Appendix. Stress relaxation of a creeping joint along its load line

A joint between two elastic parts of different thermal expansion is sheared when the temperature changes. If the temperature is then held, the mismatch displacement stays fixed, and creep of the joint replaces elastic deformation both in the joint and in the parts that it connects. The stress, the creep strain and the dissipated work during such a dwell are derived below and evaluated for a model of a SnPb joint under a leadless ceramic carrier.

A.1 Premises and conventions

P1. Geometry. A carrier is attached to a board by two identical joints, each at a distance L from a plane of symmetry. Displacements are measured from that plane along the line through the joints and are positive outward. By symmetry it suffices to treat one joint. The joint is a prism of height h and cross-section A, with the carrier pad on one end face and the board pad on the other.

P2. Uniform simple shear. The joint carries a uniform shear stress τ and transmits the force F = τA. Loading is quasi-static, so the forces on the two pads are equal and opposite. F is positive when the joint pulls the carrier pad outward and the board pad inward. Strains are small, and γ = u/h is the engineering shear strain, where u is the displacement of the board pad minus that of the carrier pad. The model contains no normal stress or bending in the joint.

P3. Elastic assembly. Carrier and board are linearly elastic, do not creep, and have constant expansion coefficients α_c and α_b. A force F on a pad displaces it in the direction of the force by F/K_c on the carrier and by F/K_b on the board. The stiffnesses K_c and K_b are positive, refer to one joint, and exclude the deformation of the joint itself.

P4. Joint material. The shear strain is the sum of an elastic part, with shear modulus G, and a creep part γ_cr:

γ = τ/G + γ_cr.   (A1)

The creep rate follows a power law of the current stress,

dγ_cr/dt = B |τ|^(n−1) τ,   with B > 0 and n > 1,   (A2)

which is Bτ^n for positive τ. The coefficient B refers to shear stress and engineering shear strain and has the dimension stress^(−n) time^(−1). It may depend on temperature, but not on time or on accumulated strain. There is no other inelastic strain.

P5. Reference state. At the temperature T₀, with γ_cr = 0, the assembly is free of stress. Displacements and strains are counted from this state.

P6. Dwell. From the time t = 0 onward the assembly is held at the uniform temperature T = T₀ + ΔT, and G, B, n, K_c and K_b keep their values at that temperature. The stress at t = 0 is τ₀. We take τ₀ > 0. Because (A2) is odd in τ, a negative initial stress gives the same history with the sign of the stress and of all strain increments reversed.

A.2 The load line

By P3 the displacement of each pad is its free thermal displacement plus its elastic response to the joint force. With the signs of P2,

u_c = α_c ΔT L + F/K_c,
u_b = α_b ΔT L − F/K_b.   (A3)

Subtracting the first line from the second gives the displacement across the joint,

u = u_b − u_c = δ − F/K,   (A4)

where

δ = (α_b − α_c) ΔT L,   1/K = 1/K_c + 1/K_b.   (A5)

The imposed displacement δ is the offset that the two pads would have if the joint transmitted no force. It is constant during the dwell because ΔT is constant. The assembly stiffness K is that of carrier and board in series. The joint takes up the part u of δ, and the assembly takes up the rest.

Insert u = γh and F = τA into (A4) and solve for the stress:

τ = κ (δ/h − γ),   κ = Kh/A.   (A6)

This is the load line in the plane of total strain and stress. It follows from equilibrium and compatibility, without use of the material law of the joint. Every state that the joint passes through during the dwell lies on this line, whose slope is −κ and whose intercept on the strain axis is δ/h.

The creep law governs γ_cr, so we rewrite the line in that variable. Substituting (A1) into (A6) and dividing by κ gives

τ/κ = δ/h − τ/G − γ_cr.

Collecting the terms in τ yields

τ = k (δ/h − γ_cr),   (A7)

with the effective modulus

1/k = 1/G + 1/κ = 1/G + A/(Kh).   (A8)

The compliances add because the joint and the assembly carry the same force while their displacements add. Both terms of (A8) are positive, so k is smaller than G and smaller than κ. It tends to G for a rigid assembly, K → ∞, and k/κ tends to 1 for κ/G → 0.

At the start of the dwell (A7) reads

τ₀ = k (δ/h − γ_cr,0),   (A9)

where γ_cr,0 is the creep strain accumulated up to t = 0. By P4 the material has no further memory, so the preceding history acts on the dwell through this one number, or equivalently through τ₀. If no creep has occurred before the dwell, τ₀ = kδ/h.

A.3 The relaxation equation and its solution

By P6 the quantities k, δ and h are constant. Differentiating (A7) with respect to time therefore gives

dτ/dt = −k dγ_cr/dt.   (A10)

Each increment of creep strain lowers the stress by k times that increment. With the creep law (A2) this becomes a closed equation for the stress,

dτ/dt = −kB |τ|^(n−1) τ,   τ(0) = τ₀.   (A11)

Before dividing by a power of τ we show that τ does not vanish. For n > 1 the right side of (A11) is a continuously differentiable function of τ, so by the Picard–Lindelöf theorem one solution, and no second one, passes through each point (t, τ). The constant τ = 0 is a solution. A solution that starts at τ₀ > 0 cannot meet it and thus stays positive. Its derivative is then negative, so it remains in the interval 0 < τ ≤ τ₀, and being bounded it exists for all t ≥ 0.

We may now drop the absolute value and separate the variables:

τ^(−n) dτ/dt = −kB.

The left side is the time derivative of τ^(1−n)/(1−n). Integration from 0 to t gives

[τ^(1−n) − τ₀^(1−n)]/(1−n) = −kBt,

and multiplication by 1−n gives

τ^(1−n) = τ₀^(1−n) + (n−1) kBt.   (A12)

The quantity τ^(1−n) thus grows linearly in time. Take the factor τ₀^(1−n) out of the right side and raise both sides, which are positive, to the power −1/(n−1). The result is the relaxation law

τ(t) = τ₀ [1 + (n−1) k B τ₀^(n−1) t]^(−1/(n−1)),   (A13)

with k from (A8). It holds under P1 to P6 from t = 0 to the end of the dwell.

To verify it, note that the bracket equals 1 at t = 0. Differentiation brings down the factor −1/(n−1), multiplies by the derivative (n−1)kBτ₀^(n−1) of the bracket, and lowers the exponent to −n/(n−1). The product is −kBτ₀^n times the bracket to the power −n/(n−1), which is −kBτ^n, as (A11) requires.

A.4 Time course of the stress

Define the relaxation time

t_r = 1/[(n−1) k B τ₀^(n−1)].   (A14)

Then (A13) takes the form

τ/τ₀ = (1 + t/t_r)^(−1/(n−1)),   (A15)

so that in the variables τ/τ₀ and t/t_r the curve is fixed by n. Solving (A15) for the time at which the stress has fallen to a fraction f of τ₀, with 0 < f < 1, gives

t_f = t_r [f^(−(n−1)) − 1].   (A16)

The first halving of the stress takes the time (2^(n−1) − 1) t_r. The state reached at that moment can serve as a new initial state, because (A11) does not contain t explicitly. Its stress is τ₀/2, so by (A14) its relaxation time is 2^(n−1) t_r. Each halving therefore takes 2^(n−1) times as long as the one before.

The relation to exponential decay follows from the initial fractional rate of relaxation, r = kBτ₀^(n−1). In terms of r, the logarithm of (A13) is

ln(τ/τ₀) = −ln[1 + (n−1) r t]/(n−1).

Since ln(1 + y)/y tends to 1 as y → 0, the limit n → 1 at fixed r and t is

τ = τ₀ exp(−rt).   (A17)

This is the solution of (A11) for linear creep, for which r = kB. Since ln(1 + y) < y for y > 0, the stress for n > 1 lies above the exponential of the same initial slope at every t > 0.

An upper bound that does not contain τ₀ follows from (A12). Omitting the positive term τ₀^(1−n) lowers the right side, and because the exponent 1−n is negative it raises the stress. Hence, for t > 0,

τ(t) < τ_e(t) = [(n−1) kBt]^(−1/(n−1)).   (A18)

The two terms on the right of (A12) stand in the ratio t_r/t, so

τ/τ_e = (1 + t_r/t)^(−1/(n−1)).

For p > 0 the function (1 + y)^(−p) is convex and lies above its tangent 1 − py at y = 0. With p = 1/(n−1) and y = t_r/t this gives

0 < 1 − τ/τ_e < t_r/[(n−1) t].   (A19)

Curves with different initial stresses thus approach the same envelope τ_e, with a relative distance that falls at least as fast as 1/t. The influence of the initial stress is found by differentiating (A12) with respect to τ₀ at fixed t. This gives τ^(−n) ∂τ/∂τ₀ = τ₀^(−n), or

∂τ/∂τ₀ = (τ/τ₀)^n.   (A20)

A small change of the initial stress is carried to time t reduced by this factor.

A.5 Strain accumulated during the dwell

Subtracting (A7) from (A9) gives the creep strain gained since t = 0:

Δγ_cr = γ_cr − γ_cr,0 = (τ₀ − τ)/k.   (A21)

As t → ∞ the stress tends to zero and Δγ_cr tends to τ₀/k. The fraction of this limit reached at time t is

φ = kΔγ_cr/τ₀ = 1 − (1 + t/t_r)^(−1/(n−1)).   (A22)

The limit τ₀/k is set by the load line and the starting point on it. The creep parameters B and n determine how fast the joint moves toward that limit.

Over the same interval the elastic strain of the joint falls by (τ₀ − τ)/G. The ratio of the creep strain gained to the elastic strain lost is, by (A21) and (A8), the constant

Z = G/k = 1 + GA/(Kh),   (A23)

which we call the follow-up factor. The total strain of the joint changes by the difference of the two amounts:

Δγ = (τ₀ − τ)(1/k − 1/G) = (τ₀ − τ)/κ = (1 − 1/Z) Δγ_cr.   (A24)

This agrees with the slope of the load line (A6). For a rigid assembly Z = 1, and the joint relaxes at constant total strain. For finite K the total strain increases although δ is fixed: as the force falls, carrier and board spring back by (τ₀ − τ)A/K and shear the joint further by that distance.

The factor Z also enters the interpretation of a relaxation curve. The logarithm of (A11), with stress and time expressed in fixed units, is

ln(−dτ/dt) = ln(kB) + n ln τ.   (A25)

The slope of this straight line gives n, and its intercept gives the product kB. To obtain B one must know k. If G is used in place of k, the coefficient inferred is kB/G = B/Z, which is too small by the factor Z.

A.6 Energy balance

The elastic energy associated with one joint consists of (1/2) Ahτ²/G in the joint and (1/2) F²/K in the assembly. With F = τA and (A8), the sum is

U = (1/2) (Ah τ²/G + A²τ²/K) = (1/2) Ah τ²/k.   (A26)

The joint holds the share k/G = 1/Z of this energy, and the assembly holds the share 1 − 1/Z. Differentiating (A26) and using (A10) gives

dU/dt = Ah (τ/k) dτ/dt = −Ah τ dγ_cr/dt.   (A27)

The right side is minus the power dissipated by creep in the volume Ah. All the work of creep during the dwell is therefore drawn from the stored elastic energy. Per unit volume of the joint it is

w = ∫ τ dγ_cr = (τ₀² − τ²)/(2k),   (A28)

where the integral runs along the load line from the initial to the current state and has been evaluated with dγ_cr = −dτ/k. Its limit for complete relaxation is w_∞ = τ₀²/(2k). Since τ/τ₀ = 1 − φ,

w/w_∞ = 1 − (1 − φ)² = φ (2 − φ).   (A29)

For 0 < φ < 1 this exceeds φ. The work approaches its limit ahead of the strain, because the early increments of strain occur at the higher stress.

A.7 Effect of the assembly stiffness

Let K vary while G, B, n, A and h stay fixed. From (A8), ∂k/∂K = k²A/(K²h) > 0, so a stiffer assembly has a larger k. The effect on the creep strain depends on what is held fixed at the start of the dwell, and we treat two cases.

In the first case the initial stress τ₀ is fixed. Differentiating (A12) with respect to k gives

∂τ/∂k = −B t τ^n,   (A30)

which is negative for t > 0. The stiffer assembly has the lower stress at every later time. The creep strain Δγ_cr is the time integral of Bτ^n, and the work w is the time integral of Bτ^(n+1), so both decrease as K increases.

In the second case δ and γ_cr,0 are fixed. Introduce the strain that remains to be relaxed, e = δ/h − γ_cr = τ/k. Its initial value e₀ is now the same for all K, and τ₀ = ke₀ grows with k. Substituting τ = ke into (A12) and multiplying by k^(n−1) gives

e^(1−n) = e₀^(1−n) + (n−1) B k^n t.   (A31)

Differentiation with respect to k yields

∂e/∂k = −n B k^(n−1) t e^n,   (A32)

which is again negative for t > 0. The creep strain Δγ_cr = e₀ − e therefore increases with K. So does the work w = k(e₀² − e²)/2, in which both k and the bracket increase. A stiffer assembly thus reduces the creep in a dwell of given length at equal initial stress, and increases it at equal imposed displacement and equal prior creep strain.

A.8 Numerical illustration

Consider a model of a SnPb joint between a leadless ceramic carrier and a board. The stress-free temperature is T₀ = 300 K, and the dwell lasts 900 s at T = 375 K. The following values are assumed, round parameters, and the results are those of the model and not measured properties of an alloy or a package.

Assumed geometry: L = 8 mm, h = 0.1 mm, A = 0.5 mm².
Assumed expansion coefficients: α_c = 6 × 10⁻⁶ K⁻¹, α_b = 1.6 × 10⁻⁵ K⁻¹.
Assumed stiffnesses per joint: K_c = 6000 N/mm, K_b = 1200 N/mm.
Assumed shear modulus at the dwell temperature: G = 8000 MPa.
Assumed creep law at that temperature: n = 3, with a shear creep rate of 0.001 s⁻¹ at a stress of 10 MPa, so that B = 1.0 × 10⁻⁶ MPa⁻³ s⁻¹.
Assumed stress at the start of the dwell: τ₀ = 6 MPa.

Equation (A5) gives δ = 6 µm and K = 1000 N/mm, so the load line meets the strain axis at δ/h = 6 %. From (A6), (A8) and (A23),

κ = 200 MPa,   k = 195 MPa,   Z = 41.

Carrier and board hold 97.6 % of the elastic energy. Without prior creep the initial stress would be kδ/h = 11.7 MPa. By (A9) the assumed τ₀ corresponds to a prior creep strain γ_cr,0 = 2.925 %, and it leaves τ₀/k = 3.075 % to be relaxed.

The relaxation time (A14) is t_r = 71.2 s. By (A16) the stress falls to one half after 214 s and would need 7000 s to fall to one tenth. Equations (A13), (A21), (A22) and (A28) give the course of the dwell:

t (s) | τ (MPa) | Δγ_cr (%) | φ (%) | w (kJ/m³)
0 | 6.00 | 0 | 0 | 0
30 | 5.03 | 0.496 | 16.1 | 27.4
100 | 3.87 | 1.09 | 35.5 | 53.9
300 | 2.63 | 1.73 | 56.2 | 74.6
900 | 1.62 | 2.24 | 72.9 | 85.5

At the end of the dwell the joint has gained 72.9 % of the available creep strain and has dissipated 92.7 % of the stored energy. Its total shear strain has risen by Δγ = 2.19 %, which corresponds to a spring-back of the assembly by 2.19 µm. A dwell twice as long would increase Δγ_cr by a further 10.4 % of its value.

The envelope (A18) at the end of the dwell is τ_e = 1.69 MPa. The stress lies 3.73 % below it, within the bound of 3.95 % set by (A19). By (A20), a small change in the assumed τ₀ changes the final stress by 0.0198 times that amount.

A rigid assembly, k = G, with the same joint and the same τ₀ would have t_r = 1.74 s and would end the dwell at τ = 0.263 MPa with Δγ_cr = 0.0717 %. At equal initial stress, the compliance of carrier and board thus lengthens the relaxation time of the model joint by the factor Z = 41, raises its final stress by the factor 6.17, and multiplies the creep strain of the dwell by 31.3.

The plot below shows the relaxation law (A13) on logarithmic axes, with n = 3 and k = 195 MPa, for the assumed τ₀ = 6 MPa and for the initial stress of 11.7 MPa that the joint would have without prior creep. Each curve bends near its own relaxation time, t_r = 71.2 s for the assumed τ₀, and both then approach from below the same envelope (A18), a straight line of slope −1/(n−1). The curve for a rigid assembly, k = G = 8000 MPa, with the assumed τ₀ tends to the same slope but reaches each stress earlier by the factor Z = 41.

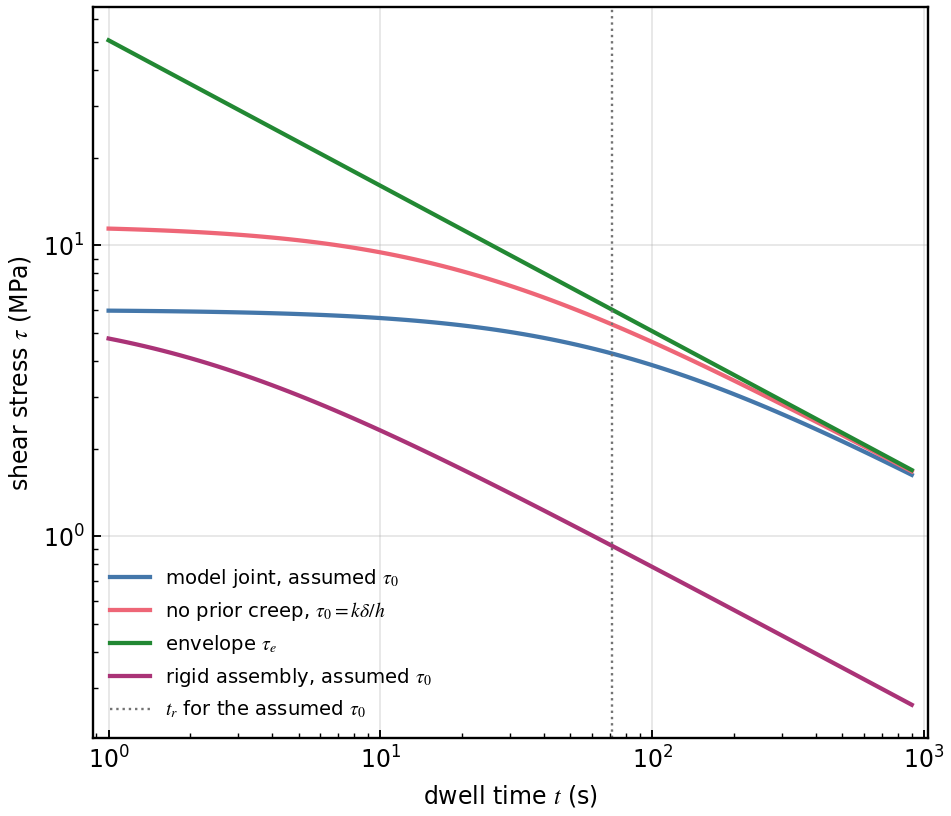

